# Zero-point energy of the transverse vibration at the saddle

Atom X migrates between P and Q on a model potential, shown in Figure 1 for a fixed PQ distance. The two red lines compare the stiffness of its motion towards and away from the PQ midpoint. Both have the same length, so the force constant along each is proportional to the rise $\Delta V$ from its centre to its ends. The contours crossing the ends give this rise, once the energy at the centre is subtracted: zero at the minimum, 1 eV at the saddle (‡).

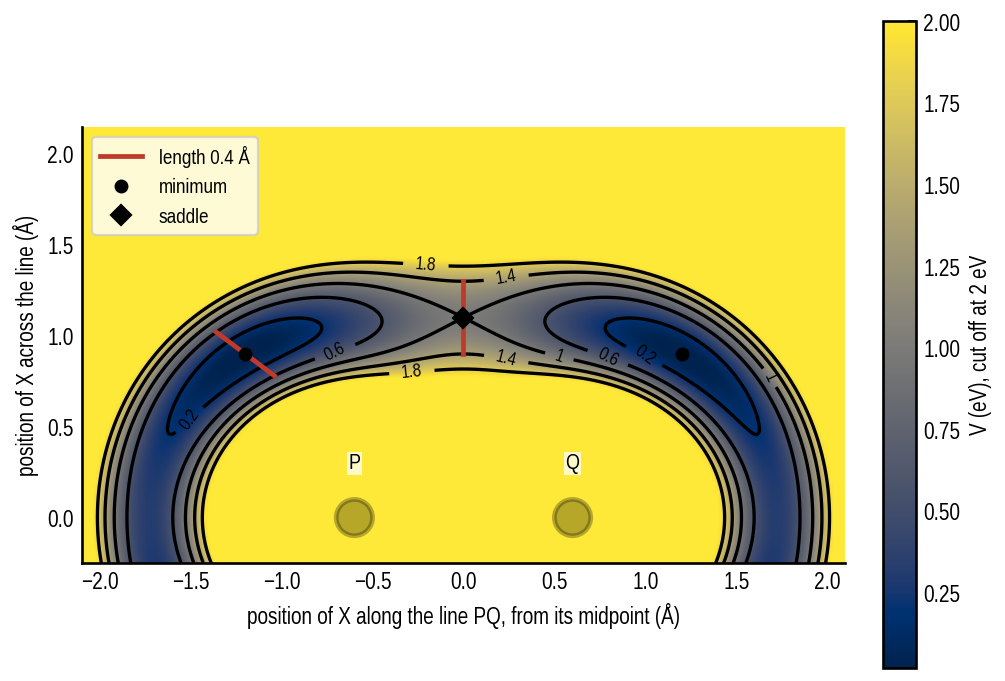

**Figure 1.** Model potential energy $V$ of atom X near P and Q, with PQ fixed at 1.20 Å. Contours are spaced by 0.4 eV; colours are cut off at 2 eV. Red lines, each 0.4 Å long and centred on a stationary point, lie along the direction from the PQ midpoint.

Replacing X of mass 1 u by X of mass 2 u lowers the zero-point energy of this vibration by an amount $\delta$. For a harmonic oscillator with P and Q at rest, $\delta$ scales as the square root of the force constant, and the masses cancel in the ratio

$$
\frac{\delta^\ddagger}{\delta_{\rm min}}\approx\sqrt{\frac{\Delta V^\ddagger}{\Delta V_{\rm min}}}.
$$

The contour readings give a ratio about 5% above the 0.78 obtained from the harmonic frequencies with all three atoms moving. One source of the excess is visible at the left minimum: the red line crosses the valley obliquely and so misses the direction of greatest curvature.

The saddle thus retains most of the isotopic zero-point difference. At 600 K, the reactant vibration alone would favour the lighter X by a zero-point factor of 2.8; including its counterpart at the saddle reduces this to 1.26. A stiff bond in the reactant therefore gives a large isotope effect only if its vibration softens substantially on the way to the saddle.